\section{Growth rate from the reflectance fringe period: the assumption of constant rate}

\subsection{Statement}

A transparent film of refractive index $n$ grows on a substrate. Light of vacuum wavelength $\lambda$ arrives from an ambient of index 1 at the angle $a$ to the surface normal. Successive maxima of the reflectance are separated by the thickness
\begin{equation}
H=\frac{\lambda}{2\sqrt{n^2-\sin^2 a}} .
\label{eq:H}
\end{equation}
If the growth rate $G$ is constant and the maxima are separated by the time $P$, then
\begin{equation}
G=\frac{H}{P}=\frac{\lambda}{2P\sqrt{n^2-\sin^2 a}} .
\label{eq:const}
\end{equation}

The assumption examined here is the constancy of $G$. When it is dropped, $H/P$ is the mean rate over the fringe. The rate at the end of the fringe can differ from this mean. Let three successive maxima occur at the times $t_0<t_1<t_2$, with periods $P_1=t_1-t_0$ and $P_2=t_2-t_1$. The mean rates are $\bar G_1=H/P_1$ and $\bar G_2=H/P_2$. For a rate that changes linearly in time, the rate at the last maximum is
\begin{equation}
G(t_2)=H\left(\frac{1}{P_2}-\frac{1}{P_1}+\frac{2}{P_1+P_2}\right).
\label{eq:end}
\end{equation}
The relative correction to the constant-rate result is
\begin{equation}
c=\frac{G(t_2)-\bar G_2}{\bar G_2}
=-\frac{\delta(1+\delta)}{2+\delta}
=-\frac{\delta}{2}-\frac{\delta^2}{4}+\dots,
\qquad \delta=\frac{P_2-P_1}{P_1}.
\label{eq:c}
\end{equation}
To first order, the rate at the end of the fringe differs from the mean rate by half the relative change of the period, with the opposite sign. The index, the wavelength and the angle cancel from $c$.

\subsection{Size in the setting}

Take a model stack of the AlN-on-sapphire kind, observed at 405 nm and normal incidence. The film has the assumed index 2.2 and the substrate the assumed index 1.8, both at the growth temperature. The fringe thickness is $H=\lambda/(2n)$, which gives 92.05 nm. The given periods are $P_1=$ 300 s and $P_2=$ 312 s. The results for a linear drift are these.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Mean rate over the first period, $\bar G_1$ & 0.3068 nm/s \\
Mean rate over the second period, $\bar G_2$ & 0.2950 nm/s \\
Rate at the last maximum, $G(t_2)$ & 0.2890 nm/s \\
Relative correction, $c$ & −2.04 \% \\
\hline
\end{tabular}
\end{center}

The constant-rate formula therefore overstates the rate at the last maximum. The absolute rates belong to the model, because they contain the assumed film index. The value of $c$ follows from the two periods and the linear drift alone.

\subsection{Premises}

The light is a monochromatic plane wave, polarised either perpendicular or parallel to the plane of incidence. The film is isotropic and homogeneous, and its index is constant in time. Its surfaces are flat and parallel. The substrate is transparent, isotropic and so thick that no light returns from its rear face. Film and substrate have different indices, both larger than 1. The angle satisfies $0\le a<\pi/2$, and neither interface has zero reflection. The growth rate is positive throughout.

\subsection{Proof of the fringe thickness}

Let $z$ be the film thickness. The component of the wave vector along the surface is the same in all layers and equals $(2\pi/\lambda)\sin a$. In the film the wave number is $2\pi n/\lambda$, so the component along the normal is
\begin{equation}
k_z=\frac{2\pi}{\lambda}\sqrt{n^2-\sin^2 a} .
\end{equation}
One passage down and up through the film adds the phase
\begin{equation}
\varphi=2k_z z=\frac{4\pi z}{\lambda}\sqrt{n^2-\sin^2 a}=2\pi\frac{z}{H}.
\label{eq:phase}
\end{equation}

Let $r$ be the amplitude reflection coefficient from ambient to film, and $s$ that from film to substrate. Both are real under the premises. From the film side the upper interface reflects with $-r$, and the product of its two transmission coefficients is $1-r^2$. With the time factor $e^{-i\omega t}$, the sum over all internal reflections is
\begin{equation}
\rho=r+(1-r^2)\,s\,e^{i\varphi}\sum_{m=0}^{\infty}\left(-rs\,e^{i\varphi}\right)^m
=\frac{r+s\,e^{i\varphi}}{1+rs\,e^{i\varphi}} .
\end{equation}
The series converges because $|rs|<1$. The reflectance $|\rho|^2$ obeys
\begin{equation}
1-|\rho|^2=\frac{(1-r^2)(1-s^2)}{1+r^2s^2+2rs\cos\varphi}.
\label{eq:airy}
\end{equation}
The right side is a monotonic function of $\cos\varphi$, since $rs\neq0$. The reflectance thus has one maximum in each interval of $2\pi$ in $\varphi$. By equation~(\ref{eq:phase}), successive maxima are separated by the thickness $H$, which proves equation~(\ref{eq:H}).

In the model stack the substrate index lies between 1 and the film index. Hence $r<0$ and $s>0$ at normal incidence, and the maxima lie where $\cos\varphi=-1$. The first maximum occurs at $z=H/2$, and the minima lie halfway in thickness between the maxima.

\subsection{Where the constant rate enters}

The detector records reflectance against time. The chain rule gives
\begin{equation}
\frac{d|\rho|^2}{dt}=G(t)\,\frac{d|\rho|^2}{dz},\qquad G(t)=\frac{dz}{dt}.
\end{equation}
Because $G>0$, a maximum in time is a maximum in thickness, whether or not the rate changes. The film grows by exactly $H$ between two successive maxima:
\begin{equation}
\int_{t_1}^{t_2}G(t)\,dt=H .
\label{eq:integral}
\end{equation}
Up to this point no constancy has been used. It enters in the next step, where the integral is replaced by $GP_2$. Without that replacement, equation~(\ref{eq:integral}) states that $H/P_2$ is the mean rate $\bar G_2$.

The first correction follows from a Taylor expansion of the thickness about $t_2$. If $G$ has a continuous derivative $\dot G$, there is a time $\xi$ between $t_1$ and $t_2$ with
\begin{equation}
z(t_1)=z(t_2)-P_2\,G(t_2)+\frac{P_2^2}{2}\,\dot G(\xi).
\end{equation}
With $z(t_2)-z(t_1)=H$ this becomes
\begin{equation}
G(t_2)=\frac{H}{P_2}+\frac{P_2}{2}\,\dot G(\xi).
\label{eq:first}
\end{equation}
The second term is the error made by taking the mean rate as the rate at the end of the fringe. It is of first order in the drift.

\subsection{Proof of the corrected rate}

Let the rate be linear in time, so that $\dot G=k$ is constant. The mean of a linear function over an interval equals its value at the midpoint. The mean rates $\bar G_1$ and $\bar G_2$ are therefore the rates at the midpoints of the two periods. These midpoints are $(P_1+P_2)/2$ apart, which gives
\begin{equation}
k=\frac{2(\bar G_2-\bar G_1)}{P_1+P_2}
=\frac{2H}{P_1+P_2}\left(\frac1{P_2}-\frac1{P_1}\right).
\label{eq:k}
\end{equation}
The last maximum comes $P_2/2$ after the second midpoint. Hence
\begin{equation}
G(t_2)=\frac{H}{P_2}+\frac{kP_2}{2}
=\frac{H}{P_2}+\frac{H(P_1-P_2)}{P_1(P_1+P_2)} .
\end{equation}
The partial fractions
\begin{equation}
\frac{P_1-P_2}{P_1(P_1+P_2)}=\frac{2}{P_1+P_2}-\frac1{P_1}
\end{equation}
turn this into equation~(\ref{eq:end}). Division by $H/P_2$ and the substitution $P_2=P_1(1+\delta)$ give equation~(\ref{eq:c}). For equal periods the correction vanishes and equation~(\ref{eq:const}) returns.

The midpoint property also shows how to keep the simple formula under a linear drift: the value $H/P_2$ needs no correction if it is assigned to the time $t_2-P_2/2$.

\subsection{Consequence for stopping the growth}

Suppose that growth continues after $t_2$ with the same linear drift. During the further time $xP_2$, with $x\ge0$ and the rate still positive, the added thickness is
\begin{equation}
\Delta z=xP_2\,G(t_2)+\frac{k x^2P_2^2}{2}
=xH+\frac{kP_2^2}{2}\,x(1+x).
\label{eq:stop}
\end{equation}
The constant-rate formula predicts the first term, $xH$. The second term is the thickness error. Its part linear in $x$ comes from the wrong rate at $t_2$, and its part quadratic in $x$ comes from the drift after $t_2$.

Let the layer be completed by a further thickness $H/2$, which is 46.0 nm in the model. The constant-rate formula sets the remaining time to $P_2/2$, or 156 s. With $x=1/2$ the thickness error is $3kP_2^2/8$, and the layer ends 1.41 nm too thin.

The time $\theta$ that completes a thickness $D$ solves $k\theta^2/2+G(t_2)\theta=D$. The root that tends to $D/G(t_2)$ for $k\to0$ is
\begin{equation}
\theta=\frac{2D}{G(t_2)+\sqrt{G(t_2)^2+2kD}} ,
\label{eq:theta}
\end{equation}
provided that $G(t_2)^2+2kD>0$. For $D=H/2$ it gives 161.0 s, which is 4.98 s longer than the constant-rate time.

\subsection{The remainder when the drift is not linear}

The linear-drift result can be read as the end slope of a parabola $q(t)$ through the three points $(t_j,z(t_j))$, $j=0,1,2$. Let $\dot q(t_2)$ be this slope, equal to the right side of equation~(\ref{eq:end}). If $G$ has a continuous second derivative, there is a time $\eta$ between $t_0$ and $t_2$ with
\begin{equation}
G(t_2)=\dot q(t_2)+\frac{P_2(P_1+P_2)}{6}\,\ddot G(\eta).
\label{eq:rem}
\end{equation}

For the proof, put $w(t)=(t-t_0)(t-t_1)(t-t_2)$. Its slope at the last point is $\dot w(t_2)=P_2(P_1+P_2)$. Choose the constant $K$ so that the function
\begin{equation}
f(t)=z(t)-q(t)-K\,w(t)
\end{equation}
has $\dot f(t_2)=0$. This requires $K=[G(t_2)-\dot q(t_2)]/\dot w(t_2)$. The function $f$ vanishes at $t_0$, $t_1$ and $t_2$. By Rolle's theorem $\dot f$ vanishes once inside each of the two periods, and by the choice of $K$ it vanishes also at $t_2$. These are three distinct zeros. Two further applications of the theorem give a time $\eta$ at which the third derivative of $f$ is zero. Since $q$ is quadratic and the third derivative of $w$ is $3!$, it follows that $\ddot G(\eta)=3!\,K$, which is equation~(\ref{eq:rem}).

A relaxing source supplies a test with curvature. Let
\begin{equation}
G(t)=A+B\,e^{-(t-t_2)/\tau}
\end{equation}
with the assumed relaxation time $\tau=$ 1200 s. The two conditions that each period adds the thickness $H$ read
\begin{equation}
AP_2+BF_2=H,\qquad AP_1+BF_1=H,
\end{equation}
where
\begin{equation}
F_2=\tau\left(e^{P_2/\tau}-1\right),\qquad
F_1=\tau e^{P_2/\tau}\left(e^{P_1/\tau}-1\right).
\end{equation}
Their solution is
\begin{equation}
B=\frac{H(P_2-P_1)}{P_2F_1-P_1F_2},\qquad
A=\frac{H-BF_2}{P_2},
\end{equation}
and the rate at the last maximum is $A+B$.

For the given periods this rate is 0.2900 nm/s. It lies 1.71 \% below $\bar G_2$, whereas the linear drift gives 2.04 \%. The linear correction thus goes too far by 0.325 \% of $\bar G_2$. This remainder is less than a quarter of the error that the constant-rate formula makes under the same relaxation.

The growth rate over the two periods is plotted against the time from the last maximum, for the linear drift and for the relaxing source with $\tau=$ 1200 s. The wavelength is 405 nm, the film index 2.2, and the periods are 300 s and 312 s; the horizontal lines mark the mean rates $\bar G_1$ and $\bar G_2$. At the last maximum both curves lie below $\bar G_2$, the linear drift somewhat further than the relaxing source.

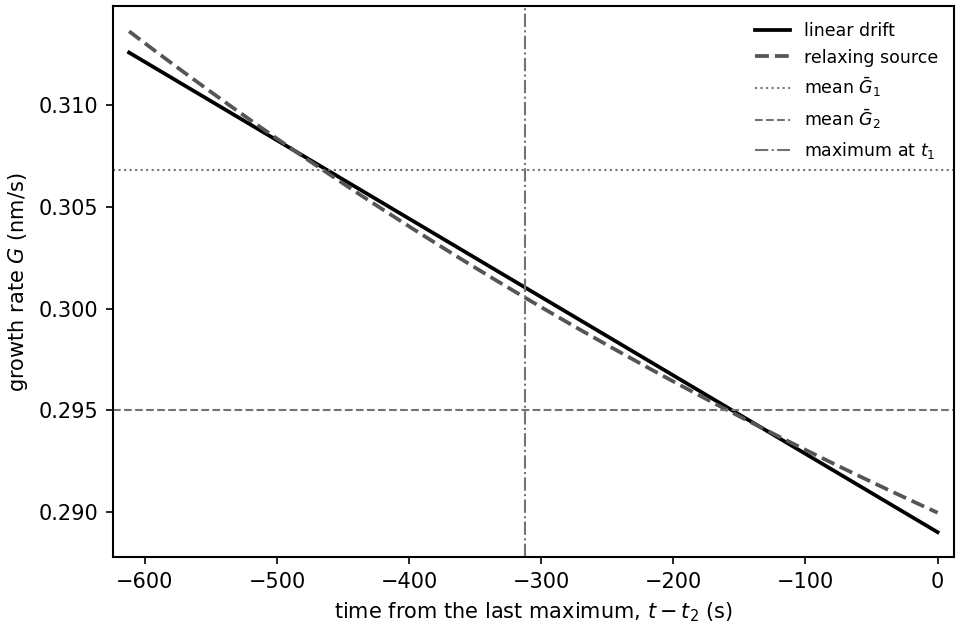

\subsection{When timing errors permit the correction}

Let the times of the three maxima carry independent errors of zero mean and standard deviation $\sigma$. At lowest order in $\sigma/P$ and in the relative period change, both periods may be set equal to $P$ in the error coefficients. Differentiation of equation~(\ref{eq:end}) then gives the relative error of the corrected rate:
\begin{equation}
\frac{\Delta G}{G}=-\frac1P\left(\frac32\,\Delta t_2-2\,\Delta t_1+\frac12\,\Delta t_0\right).
\end{equation}
Its variance is $13\sigma^2/(2P^2)$. The uncorrected rate $H/P_2$ has the smaller variance $2\sigma^2/P^2$, but under a linear drift it has the relative bias $(P_2-P_1)/(2P)$. Here $P_2-P_1$ refers to the error-free times. The correction lowers the mean square error if
\begin{equation}
\frac{(P_2-P_1)^2}{4}+2\sigma^2>\frac{13}{2}\sigma^2,
\qquad\text{that is,}\qquad |P_2-P_1|>3\sqrt2\,\sigma .
\label{eq:noise}
\end{equation}

With an assumed $\sigma$ of 1 s the threshold is 4.24 s. Taken as error-free values, the given periods differ by 12 s, so the correction lowers the mean square error in the model. With $P=P_2$, the standard deviation of the corrected rate is 0.82 \%, and that of the uncorrected rate is 0.45 \%.